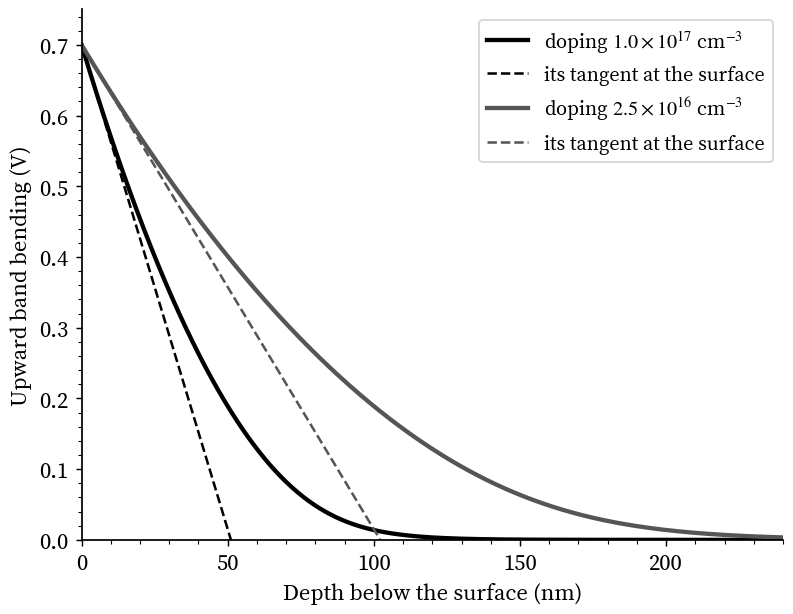

The graph shows upward band bending, in volts, against depth below the surface of n-type GaAs, from 0 to 240 nm. Two solid curves start together at 0.7 V and fall, steeply at first and then ever more gently, towards zero. The black curve, for a doping of $1.0\times10^{17}\ \mathrm{cm^{-3}}$, passes 0.19 V at 50 nm and is almost flat beyond 100 nm. The dark grey curve, for $2.5\times10^{16}\ \mathrm{cm^{-3}}$, lies above it and takes twice the depth to reach any given bending. Each curve has a straight dashed tangent, drawn from its surface point down to the axis. The black tangent lands at about 51 nm, the grey one at twice that depth. Near 50 nm the black curve has eased until it runs parallel to the grey tangent.

The tangents give access to the electron charge held at the surface. Their slope is the surface field $F$, and with no field outside the crystal, Gauss's law gives the number of trapped electrons per area, $n_s=\varepsilon F/q$, where $\varepsilon$ is the permittivity and $q$ the elementary charge. For a relative permittivity of 13, $\varepsilon/q\approx7.2\times10^{6}\ \mathrm{V^{-1}\,cm^{-1}}$. The black tangent gives

$$F\approx\frac{0.7\ \mathrm{V}}{51\ \mathrm{nm}}\approx1.4\times10^{5}\ \mathrm{V/cm},\qquad n_s\approx1.0\times10^{12}\ \mathrm{cm^{-2}}.$$

The parallel lines show where this charge came from. The slope at any depth measures the positive charge lying deeper, and the grey tangent is half as steep as the black one. So at 50 nm half the charge is still below, and the top 50 nm has supplied the other half, $5\times10^{11}\ \mathrm{cm^{-2}}$. Spread over 50 nm, that is $10^{17}\ \mathrm{cm^{-3}}$, the black curve's doping.

The same parallel gives the grey sample's whole surface charge: it equals what the black sample stores below 50 nm. A quarter of the doping thus still supplies half the charge, provided both surfaces have enough acceptor states to hold the assumed 0.7 V.